Appendix. Critical points of the triangular and honeycomb Ising models

A.1 The lattice gas and its spin form

A close-packed (111) face of an fcc crystal, such as Pt(111) or Cu(111), has two threefold hollows per surface atom, of fcc and hcp type. The hollows of one type form a triangular lattice, and the two types together form a honeycomb lattice. We take a model adlayer in which adatoms occupy either N triangular sites or the sites of N honeycomb cells, two to a cell, all sites having the same binding energy. Each lattice has three classes of nearest-neighbour bonds, j = 1, 2, 3, distinguished by direction, with N bonds in each class.

Each site has occupation n = 0 or 1. An occupied pair joined by a bond of class j has energy −εⱼ, with εⱼ > 0, and the chemical potential μ is measured from the energy of an isolated adatom. The substitution n = (1 + s)/2, with s = ±1, gives an Ising model with bond energy −Jⱼss′ and Jⱼ = εⱼ/4. Its field is μ/2 plus one quarter of the sum of the εⱼ over the bonds at a site. The field vanishes at μ = −(ε₁ + ε₂ + ε₃) on the triangular lattice and at half that value on the honeycomb. By the Lee–Yang theorem the free energy for positive couplings is analytic in the field wherever the field is nonzero, and we set the field to zero from here on.

The reduced coupling Jⱼ/(k_B T) is written Kⱼ on the triangular lattice and Lⱼ on the honeycomb. We abbreviate

Cⱼ = cosh 2Kⱼ,  Sⱼ = sinh 2Kⱼ,  σ = S₁S₂ + S₂S₃ + S₃S₁.

The functions ψₜ and ψₕ are the limits of (ln Z)/N for the spin partition functions Z of the two lattices, so the free energy per cell is −k_B Tψ. For nearest-neighbour interactions these limits are independent of the boundary conditions, and boundary factors are dropped. A critical point is a point at which ψ is not analytic. The indices (j, k, l) denote a cyclic permutation of (1, 2, 3).

A.2 The polygon sum common to both routes

Consider the sets of honeycomb bonds in which every site meets an even number of bonds. Each set is a collection of disjoint polygons. With a weight xⱼ for each bond of class j and mⱼ such bonds in the set, define

P(x) = Σ x₁^m₁ x₂^m₂ x₃^m₃,  p(x) = lim (ln P)/N.  (1)

Place the triangular sites at the centres of the hexagons, so that each triangular bond crosses one honeycomb bond, which is given the same class. Around a triangle the spin changes sign an even number of times. The honeycomb bonds that cross antiparallel pairs therefore form one of the sets in (1), and on a planar patch each set belongs to two spin configurations. An antiparallel pair costs a factor exp(−2Kⱼ) relative to a parallel one, so

ψₜ = K₁ + K₂ + K₃ + p(x),  xⱼ = exp(−2Kⱼ).  (2)

For spins on the honeycomb itself, write each bond factor as exp(Lⱼss′) = cosh Lⱼ (1 + ss′ tanh Lⱼ) and expand the product. The sum over spins removes every term in which some spin occurs an odd number of times and gives a factor 2 per site for the rest. Hence

ψₕ = 2 ln 2 + Σⱼ ln cosh Lⱼ + p(t),  tⱼ = tanh Lⱼ.  (3)

Both problems reduce to finding the singularities of p in the open cube 0 < xⱼ < 1. Define

yⱼ = xₖxₗ,  Y = y₁ + y₂ + y₃.  (4)

As T rises from zero to infinity at fixed Jⱼ, the Y of the triangular lattice increases with positive slope from 0 to 3 and passes through 1 once. Inserting Sⱼ = (1 − xⱼ²)/(2xⱼ) into σ and collecting terms gives

σ − 1 = (1 − Y)(x₁ + x₂ + x₃ − x₁x₂x₃)/(4x₁x₂x₃).  (5)

The factor multiplying 1 − Y is positive in the cube, so the conditions Y = 1 and σ = 1 are equivalent.

A.3 First route: a determinant and Houtappel's integral

The Kac–Ward theorem states that, for a finite planar graph with straight edges, P² = det(1 − Λ). The matrix Λ is indexed by directed bonds. Its entry is zero unless the second bond starts where the first ends and does not reverse it. In that case the entry is the weight of the first bond times exp(iχ/2), where χ is the turning angle, counted positive anticlockwise.

On a torus the theorem gives P as half a signed sum of the square roots of four such determinants, periodic or antiperiodic along each axis. Each root is a sum over the same polygons with signs attached, so P lies between the largest of their moduli and twice that value. The largest determinant therefore fixes p.

Let e₁, e₂, e₃ be the bond vectors leaving a site of one sublattice, at angles 0, 2π/3 and 4π/3. The bonds leaving the other sublattice are −e₁, −e₂, −e₃. A step eⱼ is followed by −eₖ with χ = −π/3 or by −eₗ with χ = π/3, and the same angles hold when all the steps are reversed. With w = exp(iπ/6), the phase factors form the Hermitian matrix W whose rows are

(0, 1/w, w),  (w, 0, 1/w),  (1/w, w, 0).

Translation invariance separates Λ into 6 × 6 blocks, one for each wave vector q. Put φⱼ = q·eⱼ and let X be the diagonal matrix with entries xⱼ exp(iφⱼ). Steps alternate between the sublattices, so each block has zeros on its diagonal and the 3 × 3 matrices XW and X†W off it. Its contribution to the determinant is

D = det(1 − M) = 1 − tr M + tr adj M − det M,  M = XWX†W,  (6)

where adj denotes the adjugate. Write θⱼ = φₖ − φₗ and evaluate the three terms in turn.

The off-diagonal entries of W have unit modulus and its diagonal vanishes, which gives tr M = 2Σⱼ yⱼ cos θⱼ.

Every 2 × 2 minor of W reduces to a single product of two phases, so every entry of the Hermitian matrix adj W has unit modulus. The matrix adj X is diagonal, with entries yⱼ exp[i(φₖ + φₗ)]. Since the adjugate of a product is the reversed product of the adjugates,

tr adj M = |Σⱼ yⱼ exp(−iφⱼ)|² = Σⱼ yⱼ² + 2Σⱼ yₖyₗ cos θⱼ.

Finally det W = w³ + w⁻³ = 0, so det M = 0. Altogether

D = 1 + Σⱼ yⱼ² − 2Σⱼ (yⱼ − yₖyₗ) cos θⱼ.  (7)

Set θ₁ = a and θ₂ = b, so that θ₃ = −(a + b). The vectors e₂ − e₃ and e₃ − e₁ are primitive translations, so a and b each run uniformly over an interval of length 2π. Where D has no zero, the four sums of ln D over q tend to the same integral. With the factor ½ from the square root,

p = (1/8π²) ∬ ln D da db,  (8)

the integration extending over one period in each variable.

For the triangular lattice use Cⱼ = (1 + xⱼ²)/(2xⱼ) and Sⱼ = (1 − xⱼ²)/(2xⱼ). They give

1 + Σⱼ yⱼ² = 4x₁x₂x₃ (C₁C₂C₃ + S₁S₂S₃),  2(yⱼ − yₖyₗ) = 4x₁x₂x₃ Sⱼ.

The common factor 4x₁x₂x₃ contributes ln 2 − K₁ − K₂ − K₃ to p. Equation (2) then becomes Houtappel's integral,

ψₜ = ln 2 + (1/8π²) ∬ ln Δ da db,
Δ = C₁C₂C₃ + S₁S₂S₃ − S₁ cos a − S₂ cos b − S₃ cos(a + b).  (9)

To locate the singularity, note that (7) reduces to (1 − Y)² at a = b = 0. Therefore

Δ = Δ₀ + S₁(1 − cos a) + S₂(1 − cos b) + S₃[1 − cos(a + b)],
Δ₀ = (1 − Y)²/(4x₁x₂x₃).  (10)

Every term is non-negative. For Y ≠ 1 the function Δ is bounded away from zero and ψₜ is analytic. For Y = 1 it vanishes at a = b = 0, and (9) extends to that case by continuity.

This zero produces a singularity. Near the origin, Δ − Δ₀ equals ½[S₁a² + S₂b² + S₃(a + b)²] up to quartic terms, and the quadratic form in the brackets has determinant σ. A linear change of variables turns the expression into r²/2 and the area element into 2πr dr/√σ. At fixed Sⱼ and small Δ₀,

∂ψₜ/∂Δ₀ = (1/8π²) ∬ da db/Δ = −(ln Δ₀)/(4π√σ) + bounded terms.

Integration with respect to Δ₀ gives the leading singular part,

ψ_sing = −(Δ₀ ln Δ₀)/(4π√σ).  (11)

Since 1 − Y has a simple zero as a function of temperature, Δ₀ has a double zero, and the second temperature derivative of (11) diverges logarithmically. The singular set of p is thus the surface Y = 1. By (5), the triangular lattice is critical at

S₁S₂ + S₂S₃ + S₃S₁ = 1,  (12)

and by (3) the honeycomb is critical at

t₁t₂ + t₂t₃ + t₃t₁ = 1.  (13)

For equal couplings these conditions read 3 exp(−4Kc) = 1 and 3 tanh² Lc = 1. With cosh 2L = (1 + t²)/(1 − t²), they give

exp(4Kc) = 3,  cosh 2Lc = 2,  (14)

that is, Kc = 0.27465 and Lc = ½ ln(2 + √3) = 0.65848.

The integral also fixes the amplitude of the singularity. For equal couplings and δ = K − Kc, (10) gives Δ₀ = 12√3 δ² to leading order. The heat capacity per triangular site, k_B K² d²ψₜ/dK², therefore diverges as −A k_B ln|δ|, with A = 12√3 Kc²/π = 0.499.

A.4 Second route: star–triangle transformation and duality

This route finds a symmetry of p without evaluating it. The spins of one honeycomb sublattice do not interact with each other, so each can be summed out separately. If the neighbours of such a spin are s₁, s₂, s₃, we seek R and Kⱼ such that

2 cosh(L₁s₁ + L₂s₂ + L₃s₃) = R exp(K₁s₂s₃ + K₂s₃s₁ + K₃s₁s₂).  (15)

Both sides are unchanged when all three spins are reversed, which leaves four conditions. With c₀ = cosh(L₁ + L₂ + L₃) and cⱼ = cosh(Lₖ + Lₗ − Lⱼ), they are

2c₀ = R exp(K₁ + K₂ + K₃),  2cⱼ = R exp(Kⱼ − Kₖ − Kₗ).  (16)

Their solution is

R⁴ = 16c₀c₁c₂c₃,  exp(4Kⱼ) = c₀cⱼ/(cₖcₗ).  (17)

The addition formulas give c₀cⱼ − cₖcₗ = sinh 2Lₖ sinh 2Lₗ, so positive Lⱼ produce positive Kⱼ. The remaining N spins form a triangular lattice, each bond of which belongs to one of the N triangles generated by (15). Hence

ψₕ(L) = ln R + ψₜ(K).  (18)

Equations (2) and (3) express both sides of (18) through the same function p, which is the duality of the two lattices. The transformation thus defines a map Φ from the point t of the cube to the point x of the cube, and relates the values of p at the two points.

To make Φ explicit, put y*ⱼ = tₖtₗ, Y* = y*₁ + y*₂ + y*₃ and Γ = cosh L₁ cosh L₂ cosh L₃. Expanding the hyperbolic cosines gives

c₀ = Γ(1 + Y*),  cⱼ = Γ(1 − Y* + 2y*ⱼ).

The ratio of the two equations (16) is cⱼ/c₀ = exp(−2Kₖ − 2Kₗ) = yⱼ. Therefore

yⱼ = (1 − Y* + 2y*ⱼ)/(1 + Y*),  (19)

and summation over j gives

(1 + Y)(1 + Y*) = 4.  (20)

Solving (19) for y*ⱼ with the help of (20) returns the same formula with starred and unstarred quantities exchanged. The yⱼ determine the weights through xⱼ² = yₖyₗ/yⱼ. Thus Φ is an analytic map of the cube onto itself and is its own inverse. By (20) it exchanges the regions Y < 1 and Y > 1. When Y* = 1, (19) gives yⱼ = y*ⱼ, so its fixed points are the points of the surface Y = 1.

Now insert (2) and (3) into (18) and use the first equation of (16):

p(x) − p(t) = 2 ln 2 + ln Γ − ln(2c₀) = ln[2/(1 + Y*)].

By (20) the last expression equals ½ ln[(1 + Y)/(1 + Y*)]. The function g = p − ½ ln(1 + Y), with Y evaluated at the same point as p, is therefore invariant:

g(Φ(t)) = g(t).  (21)

The subtracted term is analytic in the cube, so Φ maps the singular set of p onto itself.

At this point we add a hypothesis of a single transition. The singular set of p is assumed to be one surface, which divides the cube into a connected low-temperature region and a connected high-temperature region, and which is crossed once on every path xⱼ = exp(−2Jⱼ/(k_B T)) at fixed Jⱼ.

Being continuous and invertible, Φ either preserves these two regions or exchanges them. It maps the diagonal x₁ = x₂ = x₃ onto itself and, by (20), exchanges its ends Y = 0 and Y = 3. These ends adjoin different regions, so the regions are exchanged. A fixed point of Φ can then lie in neither region and must be singular. Each temperature path meets the surface Y = 1 once and the singular surface once, so the two surfaces coincide. Equation (5) now gives (12), and (3) gives (13).

For equal couplings, with t = tanh L, equation (20) becomes

[exp(4Kⱼ) − 1](1/t² − 1) = 4,

whose fixed point at positive coupling is exp(4Kc) = 3. The star–triangle relation (17) becomes

exp(4Kⱼ) = cosh 3L/cosh L = 2 cosh 2L − 1.

Since ln R is analytic, (18) places the honeycomb singularity at the corresponding value of L, namely cosh 2Lc = 2. This reproduces (14).

A.5 What each route assumes

Both routes assume an infinite lattice, positive nearest-neighbour couplings that depend on the bond class alone, and zero field. Both use the expansions (2) and (3), the monotonic rise of Y with T, and the identity (5). For the adlayer these premises mean attractive pair interactions between neighbouring sites, equal binding energies on all admitted sites, and the chemical potential given in A.1. On the honeycomb, a difference between fcc and hcp binding energies would add a field of opposite signs on the two sublattices, which lies outside the premises.

The first route assumes the Kac–Ward theorem, which requires a graph drawn without crossings, and uses translation invariance to reduce the determinant to (7). Positivity of the couplings enters through (10), where it confines the zero of Δ to a = b = 0. The existence, uniqueness and logarithmic form of the singularity are results of this route. The honeycomb critical point follows from (3) without the star–triangle transformation.

The second route needs no determinant or Fourier transform. It uses the threefold coordination and the two sublattices of the honeycomb to obtain (21), and it assumes a single transition. That hypothesis does not follow from the symmetry. By (20), the quantity v = (1 − Y)²/(1 + Y) is invariant under Φ, so any function of v obeys (21). The function v itself has no singularity, whereas |v − v₀| with 0 < v₀ < 1 has two on every temperature path. The symmetry thus leaves the number and the form of the singularities open. The first route proves the hypothesis that the second needs.

The two routes can also be compared through the nearest-neighbour correlation at equal couplings, given by dψₜ/dK = 3⟨ss′⟩. In the second route assume in addition that g is differentiable at Kc. The map has slope −1 there, so (21) forces dg/dK = 0, and dψₜ/dK = 3 − 2Y/(1 + Y) = 2. In the first route the derivative through Δ₀ is of order δ ln|δ| and vanishes at Kc, while the derivative through the Sⱼ in (10) gives coth 2Kc = 2. Both yield ⟨ss′⟩ = 2/3. In the state symmetric under spin reversal, half the sites are occupied, and a given neighbouring pair is occupied with probability (1 + 2/3)/4 = 5/12.

A.6 Critical temperatures of the model adlayer

With Jⱼ = εⱼ/4 and equal attractions ε, (14) gives

k_B Tc = ε/ln 3 (triangular),  k_B Tc = ε/[2 ln(2 + √3)] (honeycomb).

For an assumed attraction ε = 50 meV, the critical temperature is 528 K on the triangular lattice and 220 K on the honeycomb. These values belong to the model and are not properties of a particular adsorbate on platinum or copper. Their ratio, honeycomb to triangular, is 0.417 for any common ε.

For unequal attractions on the triangular lattice, the condition Y = 1 reads

Σⱼ exp[−(εₖ + εₗ)/(2k_B Tc)] = 1.

By convexity of the exponential, unequal attractions give a larger Y at any temperature than equal ones with the same mean. Since Y increases with T, they lower Tc. Assumed values of 70, 50 and 30 meV, whose mean is the ε used above, give Tc = 520 K.

How far do unequal attractions lower Tc on each lattice? The curves show the solutions of (12) and (13) for ε₁ = (1 + η)ε, ε₂ = ε and ε₃ = (1 − η)ε at the fixed mean ε = 50 meV, with the example above marked at η = 0.4. The triangular Tc falls only modestly over the whole range, whereas the honeycomb Tc, lower throughout, drops steeply as η approaches 1 and the weakest attraction vanishes.

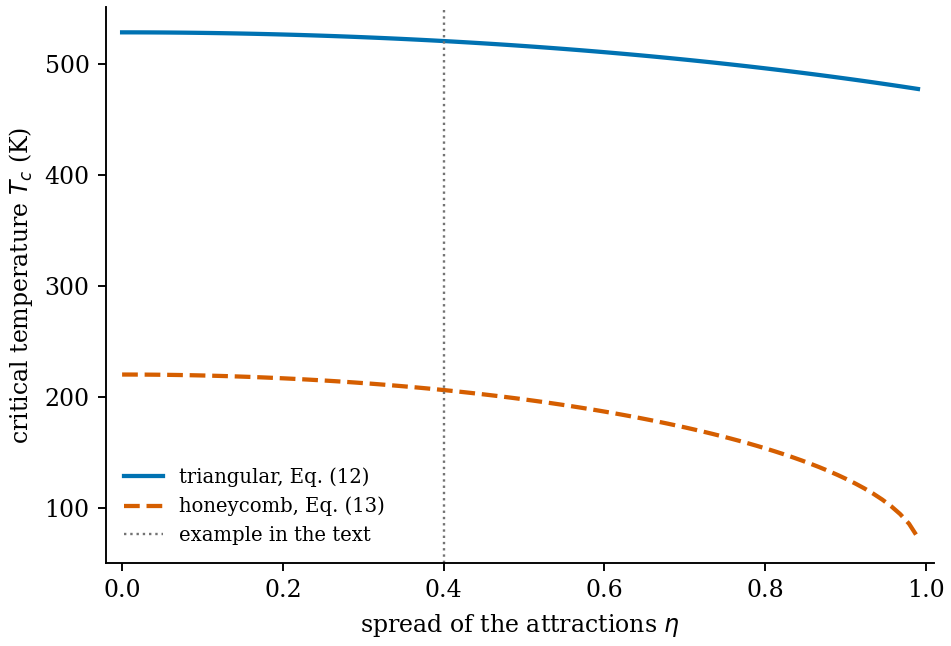

